# Appendix: Anderson–Weiss exchange narrowing in a spin chain

## Model and conventions

A straight chain of $N\ge4$ like spins $S$, with spacing $a$ and periodic boundary conditions, lies along the unit vector $\mathbf n$ at an angle $\theta$ to a static field $B$ along $z$. Hamiltonians are divided by $\hbar$, so couplings are angular frequencies. Exchange and dipolar coupling are both restricted to nearest neighbours:

$$H=\omega_0S^z+H_{\rm ex}+H_d,\qquad H_{\rm ex}=J\sum_j\mathbf S_j\cdot\mathbf S_{j+1},$$

$$H_d=\omega_d\sum_j\left[\mathbf S_j\cdot\mathbf S_{j+1}-3(\mathbf n\cdot\mathbf S_j)(\mathbf n\cdot\mathbf S_{j+1})\right].\tag{1}$$

Here $S^\alpha=\sum_jS_j^\alpha$, $\omega_0=g\mu_BB/\hbar$ with isotropic $g$, and $\omega_d=\mu_0g^2\mu_B^2/(4\pi\hbar a^3)$. Averages are taken at infinite temperature, with the scalar product $(P,R)=\mathrm{Tr}(P^\dagger R)/\mathrm{Tr}\,1$ and $\|P\|^2=(P,P)$. With $X=S(S+1)$, one has $\|S_j^z\|^2=X/3$ and $\|S^+\|^2=2NX/3$.

The relaxation function and the line shape at offset $\omega$ from $\omega_0$ are

$$G(t)=e^{-i\omega_0t}\,\frac{(S^+,e^{iHt}S^+e^{-iHt})}{\|S^+\|^2},\qquad f(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty G(t)\,e^{-i\omega t}\,dt .$$

The moments $M_n$ of $f$ follow from $G=\sum_nM_n(it)^n/n!$. Line shapes refer to $N\to\infty$, and $\Delta$ denotes the half-width at half maximum.

Problems 1–4 replace $H_d$ by its secular part, the part that commutes with $S^z$:

$$H_0=bQ_0,\qquad Q_0=\sum_j\left(3S_j^zS_{j+1}^z-\mathbf S_j\cdot\mathbf S_{j+1}\right),\qquad b=\tfrac12\omega_d(1-3\cos^2\theta).$$

The operator $Q_0$ is the $m=0$ component of a spherical tensor $Q_m$ of rank 2.

## Problem 1. Exchange and the moments

*Show that $M_2$ is independent of $J$, and find how $J$ enters $M_4$.*

**Solution.** The Zeeman term commutes with $H_{\rm ex}+H_0$, and its phase cancels the prefactor of $G$. Hence $M_n=(S^+,L^nS^+)/\|S^+\|^2$, where $LP=[H_{\rm ex}+H_0,P]$ is self-adjoint in the scalar product. Isotropic exchange commutes with the total spin, so

$$LS^+=[H_0,S^+]=3b\sum_jS_j^+\left(S_{j-1}^z+S_{j+1}^z\right)\equiv A .$$

This operator does not contain $J$. Its $2N$ terms are orthogonal, and each has squared norm $9b^2(2X/3)(X/3)$. Therefore

$$M_2=\frac{\|A\|^2}{\|S^+\|^2}=6Xb^2=\tfrac32X\omega_d^2(1-3\cos^2\theta)^2\equiv\omega_p^2 .\tag{2}$$

The second commutator is $L^2S^+=[H_0,A]+[H_{\rm ex},A]$, and its squared norm gives

$$M_4=\frac{\|[H_0,A]\|^2+2\,\mathrm{Re}\,([H_0,A],[H_{\rm ex},A])}{\|S^+\|^2}+\omega_p^2\omega_e^2,\qquad \omega_e^2\equiv\frac{\|[H_{\rm ex},A]\|^2}{\|A\|^2}.\tag{3}$$

Since $A$ is proportional to $Q_1$, the operator $[H_0,A]\propto[Q_0,Q_1]$ is an antisymmetric product of a rank-2 tensor with itself and contains only ranks 1 and 3. It is orthogonal to $[H_{\rm ex},A]$, which has rank 2, so the cross term vanishes. The two remaining terms are proportional to $b^4$ and $J^2b^2$. For $|J|\gg|b|$ the latter dominates, so exchange raises $M_4$ at fixed $M_2$.

## Problem 2. The exchange frequency

*Evaluate $\omega_e$ for arbitrary $S$.*

**Solution.** The operator $A$ is proportional to $Q_1$. Both $H_{\rm ex}$ and the trace are invariant under spin rotations, so by the Wigner–Eckart theorem the ratio defining $\omega_e^2$ is the same for every $Q_m$. Choose

$$Q_0=\sum_{j,\alpha}\kappa_\alpha S_j^\alpha S_{j+1}^\alpha,\qquad(\kappa_x,\kappa_y,\kappa_z)=(-1,-1,2),\qquad\|Q_0\|^2=\tfrac23NX^2 .$$

The commutator $[H_{\rm ex},Q_0]$ consists of $N$ three-site terms and $N$ two-site terms. They are mutually orthogonal, because each has zero partial trace over any one of its sites.

Bonds that share one site give, on sites 1, 2, 3,

$$iJ\sum_{\alpha\beta\gamma}\epsilon_{\alpha\gamma\beta}\,(\kappa_\gamma-\kappa_\alpha)\,S_1^\alpha S_2^\beta S_3^\gamma .$$

Four coefficients in the sum equal $\pm3$ and the rest vanish, so the squared norm is $36J^2(X/3)^3=\tfrac43J^2X^3$.

Coinciding bonds give $3J[\mathbf S_1\cdot\mathbf S_2,S_1^zS_2^z]$. This operator connects $|m_1,m_2\rangle$ and $|m_1+1,m_2-1\rangle$, in both directions, with matrix elements of modulus $\tfrac32|J(u-v)|\sqrt{w(u)w(v)}$. Here $u=m_1+\tfrac12$, $v=m_2-\tfrac12$ and $w(u)=(S+\tfrac12)^2-u^2$. With $u$ running from $-S+\tfrac12$ to $S-\tfrac12$,

$$\frac{\sum_uw(u)}{2S+1}=\frac{2X}{3},\qquad\frac{\sum_uu^2w(u)}{2S+1}=\frac{2X}{15}\left(X-\tfrac34\right),$$

and the sum of $uw(u)$ vanishes. The squared norm is therefore $\tfrac45J^2X^2(X-\tfrac34)$. Adding the two contributions and dividing by $\tfrac23X^2$ gives

$$\omega_e^2=J^2\left(\tfrac{16}{5}X-\tfrac{9}{10}\right),\tag{4}$$

which is independent of $\theta$.

## Problem 3. The Anderson–Weiss relaxation function

*Let exchange modulate the dipolar field with the correlation function*

$$\phi(s)=\frac{(A,\,e^{iH_{\rm ex}s}Ae^{-iH_{\rm ex}s})}{\|A\|^2}.$$

*Model the frequency offset $\delta\omega(t)$ as a stationary Gaussian process with zero mean and $\langle\delta\omega(s)\,\delta\omega(0)\rangle=\omega_p^2\phi(s)$. Find $G$ and its moments.*

**Solution.** By the symmetry argument of Problem 2, $A$ may be replaced in $\phi$ by the Hermitian operator $Q_0$. Thus $\phi$ is real and even, and $\phi(s)=1-\tfrac12\omega_e^2s^2+\dots$

In the model $G=\langle e^{i\Phi}\rangle$, where $\Phi=\int_0^t\delta\omega(t')\,dt'$ is a Gaussian variable. Hence $G=\exp(-\langle\Phi^2\rangle/2)$. The variance is the integral of $\omega_p^2\phi(t_1-t_2)$ over a square of side $t$, in which the separation $s=|t_1-t_2|$ has weight $2(t-s)$. It follows that

$$G(t)=\exp\left[-\omega_p^2\int_0^t(t-s)\,\phi(s)\,ds\right].\tag{5}$$

At short times the integral is $t^2/2-\omega_e^2t^4/24+\dots$, so that

$$G=1-\omega_p^2\frac{t^2}{2}+\left(3\omega_p^4+\omega_p^2\omega_e^2\right)\frac{t^4}{24}+\dots,$$

$$M_2=\omega_p^2,\qquad M_4=3\omega_p^4+\omega_p^2\omega_e^2 .\tag{6}$$

The model reproduces Eq. (2) and the $J^2$ term of Eq. (3). The Gaussian premise puts $3\omega_p^4$ in place of the $b^4$ term of Eq. (3).

## Problem 4. The narrowed line

*Take $\phi(s)=\exp(-\omega_e^2s^2/2)$, which has the required curvature at $s=0$. Find the half-width for $\omega_e=0$ and for $\omega_e\gg\omega_p$.*

**Solution.** For $\omega_e=0$, Eq. (5) gives $G=\exp(-\omega_p^2t^2/2)$. The line is Gaussian, with $\Delta=\sqrt{2\ln2}\,\omega_p$.

For $\omega_e>0$, write

$$\int_0^t(t-s)\phi\,ds=t\int_0^\infty\phi\,ds-\int_0^\infty\min(s,t)\,\phi\,ds .$$

The first integral on the right equals $\sqrt{\pi/2}/\omega_e$. The second lies between zero and $\int_0^\infty s\phi\,ds=1/\omega_e^2$. Consequently

$$e^{-\Delta_st}\le G(t)\le e^{\omega_p^2/\omega_e^2}\,e^{-\Delta_st},\qquad\Delta_s=\sqrt{\frac\pi2}\,\frac{\omega_p^2}{\omega_e}.\tag{7}$$

For $\omega_e\gg\omega_p$ the two bounds merge, and the line becomes the Lorentzian

$$f(\omega)=\frac1\pi\,\frac{\Delta_s}{\Delta_s^2+\omega^2}.$$

Its half-width $\Delta_s$ is smaller than the static one by a factor of order $\omega_p/\omega_e$. The second moment is still $\omega_p^2$, because it is fixed by the quadratic decay of $G$ at $t\ll1/\omega_e$.

## Problem 5. Nonsecular terms and the factor 10/3

*Restore the whole of $H_d$ and truncate the cumulant expansion of $G$ at second order in it. For Gaussian $\phi$, compare the half-widths for $\omega_0\gg\omega_e$ and $\omega_0\ll\omega_e$.*

**Solution.** The addition theorem for spherical harmonics gives $H_d=\sum_{m=-2}^2H_m$, with $H_m=-\omega_dC_m^*Q_m$ and $C_m=\sqrt{4\pi/5}\,Y_{2m}(\mathbf n)$. The tensor components obey

$$[S^z,Q_m]=mQ_m,\qquad[S^+,Q_m]=\sqrt{6-m(m+1)}\;Q_{m+1},\qquad\|Q_m\|^2=X\|S^+\|^2 .$$

The first cumulant vanishes, since $S^+$ has rank 1 and is orthogonal to every $Q_m$. In the second cumulant the operators $[H_m,S^+]$ are mutually orthogonal. Each acquires the phase $e^{im\omega_0s}$ in the rotating frame, and rotational invariance gives all of them the same $\phi$. Therefore

$$\ln G=-\sum_mW_m\int_0^t(t-s)\,\phi(s)\,e^{im\omega_0s}\,ds,\qquad W_m=X\omega_d^2\,[6-m(m+1)]\,|C_m|^2 .\tag{8}$$

The weight $W_0=\omega_p^2$ recovers Eq. (5). The other weights are $W_2=0$ and

$$W_1=6X\omega_d^2\sin^2\theta\cos^2\theta,\qquad W_{-1}=9X\omega_d^2\sin^2\theta\cos^2\theta,\qquad W_{-2}=\tfrac32X\omega_d^2\sin^4\theta .$$

Their sum, including $W_0$, is $3X\omega_d^2(1+\cos^2\theta)$.

Suppose that the integrals of $\phi(s)e^{im\omega_0s}$ converge in a time short compared with the decay of $G$. Then $\ln G$ is linear in $t$. Its imaginary part shifts the line, and its real part gives a Lorentzian with

$$\Delta=\sum_mW_m\,K(m\omega_0),\qquad K(\omega)=\int_0^\infty\phi(s)\cos\omega s\,ds .\tag{9}$$

For Gaussian $\phi$ this premise holds when $\sum_mW_m\ll\omega_e^2$, and

$$\Delta=\sqrt{\frac\pi2}\,\frac1{\omega_e}\sum_mW_m\exp\left(-\frac{m^2\omega_0^2}{2\omega_e^2}\right).\tag{10}$$

For $\omega_0\gg\omega_e$ the terms with $m\ne0$ are exponentially suppressed, and Eq. (7) returns. For $\omega_0\ll\omega_e$ all weights count in full, so that

$$\frac{\Delta}{\Delta_s}=\frac{2(1+\cos^2\theta)}{(1-3\cos^2\theta)^2}.$$

Now average each half-width over the directions of $\mathbf n$, denoting the average by a bar. Every $|C_m|^2$ averages to $1/5$, so the mean weights for $m=-2,\dots,2$ stand in the ratio $4:6:6:4:0$. Hence

$$\frac{\overline\Delta}{\overline{\Delta_s}}=1+\frac53\,e^{-\omega_0^2/2\omega_e^2}+\frac23\,e^{-2\omega_0^2/\omega_e^2}\;\longrightarrow\;\frac{10}{3}\qquad(\omega_e\gg\omega_0).\tag{11}$$

The factor $10/3$ thus belongs to the orientation-averaged half-width. For a field along the chain the factor is 1.

## Problem 6. Spin diffusion in one dimension

*Exchange conserves each component of the total spin. Assume that every component diffuses according to $\dot S_j^\alpha=D(S_{j+1}^\alpha+S_{j-1}^\alpha-2S_j^\alpha)$, with a rate $D$, and that four-spin correlations factorise into two-spin correlations. Find $\phi$, the secular line shape, and the half-width at the magic angle $\theta_*$, where $\cos^2\theta_*=1/3$.*

**Solution.** In terms of the modes $S_q^\alpha=N^{-1/2}\sum_je^{-iqj}S_j^\alpha$,

$$A=6b\sum_q\cos q\;S_q^+S_{-q}^z .$$

Each mode decays at the rate $2D(1-\cos q)$, and a factorised pair decays at twice that rate. Normalising to $\phi(0)=1$ gives, for $s\ge0$,

$$\phi(s)=\frac1\pi\int_{-\pi}^{\pi}\cos^2q\;e^{-\lambda_qs}\,dq,\qquad\lambda_q=4D(1-\cos q).\tag{12}$$

For $Ds\gg1$ the integral is dominated by small $q$, where $\lambda_q\simeq2Dq^2$, and

$$\phi(s)\simeq(2\pi Ds)^{-1/2}.$$

This tail makes $K(0)$ diverge, so the secular term must be taken from Eq. (5) and not from Eq. (9). With $\int_0^t(t-s)s^{-1/2}ds=\tfrac43t^{3/2}$,

$$G(t)=\exp\left[-(t/T)^{3/2}\right],\qquad T=\left(\frac{9\pi D}{8\omega_p^4}\right)^{1/3}.\tag{13}$$

The use of the tail requires $DT\gg1$, that is, $\omega_p\ll D$. The line shape is then a function of $\omega T$, and it falls to half its peak at $\omega T=x_h$, where

$$\int_0^\infty e^{-y^{3/2}}\cos(x_hy)\,dy=\frac12\int_0^\infty e^{-y^{3/2}}dy .$$

The numerical root is $x_h$ = 1.439, and the secular half-width is

$$\Delta=\frac{x_h}{T}\propto D^{-1/3}\,|1-3\cos^2\theta|^{4/3}.\tag{14}$$

At $\theta_*$ the weight $W_0$ vanishes. For $\omega_0\lesssim D$, the remaining integrals in Eq. (8) oscillate and converge in a time of order $1/\omega_0$. For $\Delta\ll\omega_0\lesssim D$, Eq. (9) therefore applies and the line is Lorentzian, with

$$\Delta=X\omega_d^2\left[\tfrac{10}{3}K(\omega_0)+\tfrac23K(2\omega_0)\right],\qquad K(\omega)=\frac1\pi\int_{-\pi}^{\pi}\frac{\lambda_q\cos^2q}{\lambda_q^2+\omega^2}\,dq .\tag{15}$$

As $\omega/D\to0$, small $q$ dominates again and $K(\omega)\simeq1/(2\sqrt{D\omega})$. For $\Delta\ll\omega_0\ll D$ the magic-angle width thus varies as $\omega_0^{-1/2}$.

## Problem 7. A model of the chain magnet (CH₃)₄NMnCl₃

*Represent a manganese chain of (CH₃)₄NMnCl₃ by Eq. (1), with the assumed parameters $S$ = 2.5, $g$ = 2, $a$ = 0.3 nm, $\hbar J/k_B$ = 10 K and $D$ = 4 × 10¹² s⁻¹. The results are those of this model, not measured properties of the compound. At $\omega_0/2\pi$ = 35 GHz, find the half-widths for $\theta=0$ and $\theta=\theta_*$ with Gaussian and with diffusive $\phi$. Express them as fields, $\hbar\Delta/(g\mu_B)$.*

**Solution.** The resonance field is 1.25 T, and $\theta_*$ = 54.7°. The dipolar constant is $\omega_d$ = 1.21 × 10¹⁰ s⁻¹. Equations (2) and (4) give $\omega_p$ = 8.75 × 10¹⁰ s⁻¹ at $\theta=0$ and $\omega_e$ = 6.82 × 10¹² s⁻¹. Without exchange, the Gaussian model of Problem 4 has a half-width of 586 mT at $\theta=0$.

*Gaussian correlation.* The total weight is largest at $\theta=0$, where it equals $\omega_p^2$. There $\omega_p/\omega_e$ = 0.013, so Eq. (10) applies at every angle. Since $\omega_0/\omega_e$ = 0.032, the nonsecular terms count almost in full, and the ratio of mean widths in Eq. (11) is 3.331.

*Diffusive correlation.* At $\theta=0$ all nonsecular weights vanish, so Eq. (13) describes the whole line. It gives $T$ = 62.2 ps and $DT$ = 249, which meets the condition $DT\gg1$. Inserting the full function (12) into Eq. (5) gives $-\ln G(T)$ = 0.94, against 1 from the tail alone. At $\theta_*$, numerical integration of Eq. (15) gives $\Delta/\omega_0$ = 0.0092, which together with $\omega_0/D$ = 0.055 meets the conditions for a Lorentzian.

| Correlation function | Half-width at $\theta=0$ (mT) | Half-width at $\theta_*$ (mT) | Ratio |
|---|---|---|---|
| Gaussian, Eq. (10) | 8.01 | 5.34 | 1.50 |
| Diffusive, Eqs. (14) and (15) | 132 | 11.5 | 11.4 |

Both correlation functions narrow the line at $\theta=0$ below its static width, and both leave its second moment at $\omega_p^2$. The Gaussian one gives a Lorentzian at every angle, with a width that follows $1+\cos^2\theta$ for $\omega_0\ll\omega_e$. With diffusion, the line for a field along the chain is 16 times as wide as this Lorentzian, and the decay changes from $\exp[-(t/T)^{3/2}]$ at $\theta=0$ to a simple exponential at the magic angle.

The plot below shows $-\ln G(t)$ from Eq. (5) at $\theta=0$ for these parameters, without exchange and with each correlation function, together with the tail approximation (13). The three full curves start as $\omega_p^2t^2/2$, but beyond times of order $1/\omega_e$ = 0.15 ps and $1/D$ = 0.25 ps the growth slows to $t$ for Gaussian $\phi$ and to $t^{3/2}$ for diffusive $\phi$. Thus $G$ falls to $1/e$ after 16 ps without exchange, after roughly $T$ = 62 ps with diffusion, and only after 710 ps with Gaussian $\phi$, which gives the narrowest line.

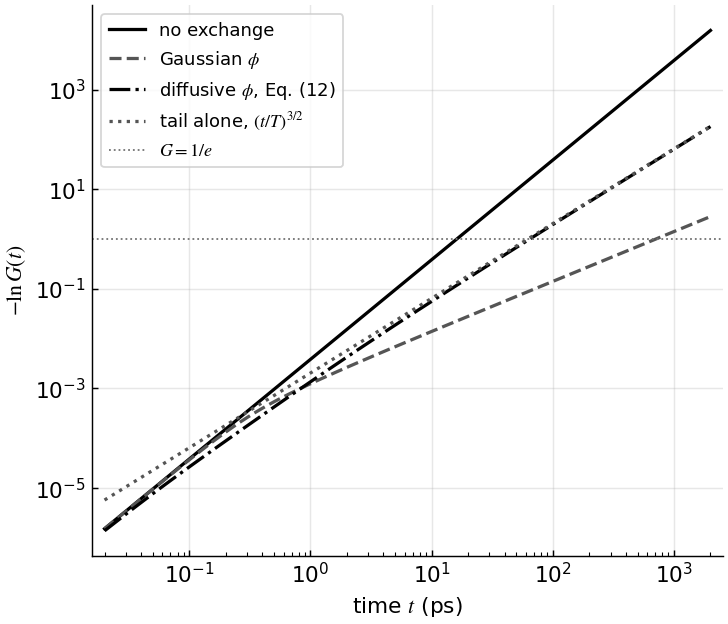

